\section*{Charge imbalance and breakdown in a three-channel drift region}

A lateral AlGaN/GaN device blocks voltage across a three-channel stack of depth $h$ = 100 nm. How does its breakdown voltage $V_B$ respond to changes in charge imbalance, geometry and critical field?

\subsection*{Model}

Let $Q$ be the net fixed charge per unit area of the depleted stack: polarisation, dopant and trapped charge summed over all channels. It is uniform along the drift length $L$ and independent of bias. The lateral flux is confined to the depth $h$ and uniform across it, with in-plane permittivity $\varepsilon$. Gate and drain are planar electrodes spanning the stack, with the drain positive. Any undepleted part is field-free and connected to the adjoining electrode. Breakdown occurs when the peak lateral field reaches a constant $E_c$.

By Gauss's law the field magnitude falls with slope $|Q|/(\varepsilon h)$ from a peak at the gate for $Q>0$, or at the drain for $Q<0$. Measuring $x$ from the peak, the depleted region at breakdown has
\begin{equation}
E(x)=E_c\left(1-u\frac{x}{L}\right),\qquad u=\frac{|Q|L}{\varepsilon hE_c}.
\end{equation}
The voltage is the area under this profile. For $u\le1$ it is a trapezoid of length $L$. For $u>1$ depletion ends at $x=L/u$, leaving a triangle:
\begin{equation}\label{eq:vb}
V_B=\begin{cases}
E_cL-\dfrac{|Q|L^2}{2\varepsilon h}=E_cL\left(1-\dfrac{u}{2}\right), & u\le1,\\[2ex]
\dfrac{\varepsilon hE_c^2}{2|Q|}=\dfrac{E_cL}{2u}, & u>1.
\end{cases}
\end{equation}

Our model stack has the assumed values $\varepsilon/\varepsilon_0$ = 10, $E_c$ = 3 MV/cm and $L$ = 10 $\mu$m, and an assumed net positive charge of 4.0 × 10¹⁰ elementary charges per cm$^2$ in each channel. This gives a baseline $u_0$ = 0.724, between $1/2$ and $1$. A balanced stack would block $E_cL$ = 3000 V. The imbalance costs a penalty $P=u_0E_cL/2$ = 1086 V.

\subsection*{Predictions}

Each change starts from the baseline.

\begin{enumerate}
\item[(a)] \emph{Halve $Q$.} The slope and the penalty halve, so $V_B$ rises by $P/2$.
\item[(b)] \emph{Double $Q$.} Since $2u_0>1$, the profile becomes a triangle. The field stops at zero instead of reversing, so $V_B$ falls by less than a second $P$. The loss is $P-E_cL(2u_0-1)^2/(4u_0)$.
\item[(c)] \emph{Reverse the sign of $Q$.} The peak moves to the drain. The mirrored profile has the same area, so $V_B$ is unchanged.
\item[(d)] \emph{Double $h$ at fixed $Q$.} The flux spreads over twice the depth and the slope halves, so the gain is again $P/2$.
\item[(e)] \emph{Use six channels at the same pitch.} Both $Q$ and $h$ double, leaving the slope and $V_B$ unchanged.
\item[(f)] \emph{Double $L$.} The field continues from $E_c(1-u_0)$ down to zero at $L/u_0<2L$. This triangular tail adds $E_cL(1-u_0)^2/(2u_0)$.
\item[(g)] \emph{Raise $E_c$ by 10\,\%.} The whole trapezoid lifts, adding $L\,\Delta E_c$. Because the penalty stays fixed, $V_B$ rises by more than 10\,\%.
\end{enumerate}

\subsection*{Calculation}

Evaluating Eq.~\eqref{eq:vb} for each changed model stack confirms the predictions.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Change & $u$ & $V_B$ (V) & $\Delta V_B$ (V) & $\Delta V_B$ (\%)\\
\hline
Baseline & 0.724 & 1914 & -- & --\\
(a) $Q/2$ & 0.362 & 2457 & +543 & +28.4\\
(b) $2Q$ & 1.448 & 1036 & -878 & -45.9\\
(c) $-Q$ & 0.724 & 1914 & 0 & 0\\
(d) $2h$ & 0.362 & 2457 & +543 & +28.4\\
(e) Six channels & 0.724 & 1914 & 0 & 0\\
(f) $2L$ & 1.448 & 2072 & +158 & +8.3\\
(g) Higher $E_c$ & 0.658 & 2214 & +300 & +15.7\\
\hline
\end{tabular}
\end{center}

In this model, halving the imbalance gains 3.4 times as much voltage as doubling the length. Further length adds nothing, because the triangular branch is independent of $L$. At fixed $\varepsilon$ and $E_c$, exceeding 2072 V requires a smaller $|Q|/h$.

The limit on what length can gain appears when Eq.~\eqref{eq:vb} is plotted against $L$ for the baseline charge, half of it and twice it, with $h$ = 100 nm, $\varepsilon/\varepsilon_0$ = 10 and $E_c$ = 3 MV/cm held fixed. Each curve rises until it meets the line $u=1$, where the trapezoid becomes a triangle, and is flat beyond it. For the baseline charge the plateau of 2072 V begins at $L$ = 13.8 $\mu$m; halving $Q$ doubles both this length and the plateau voltage.

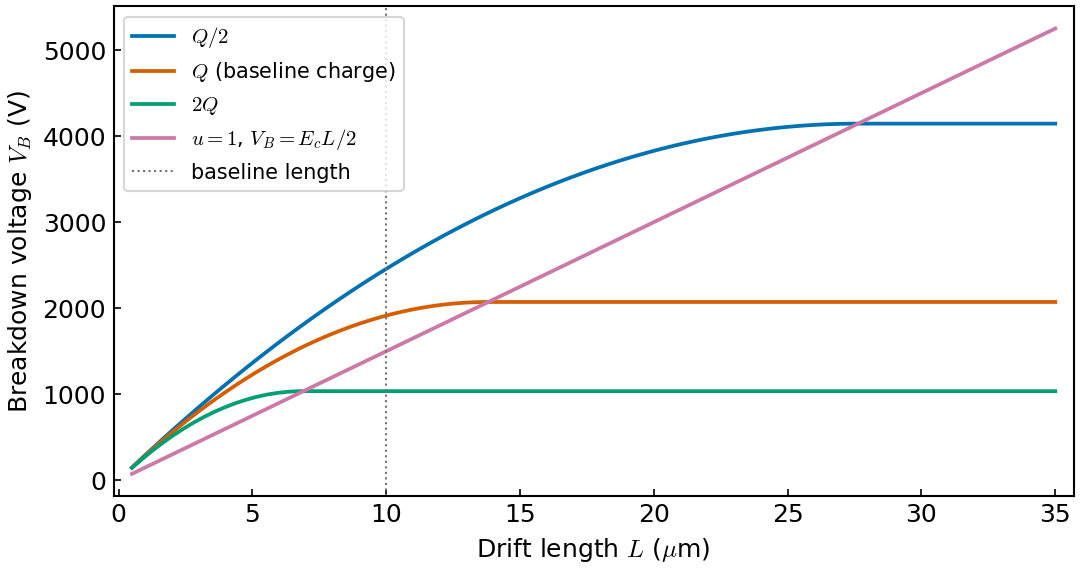

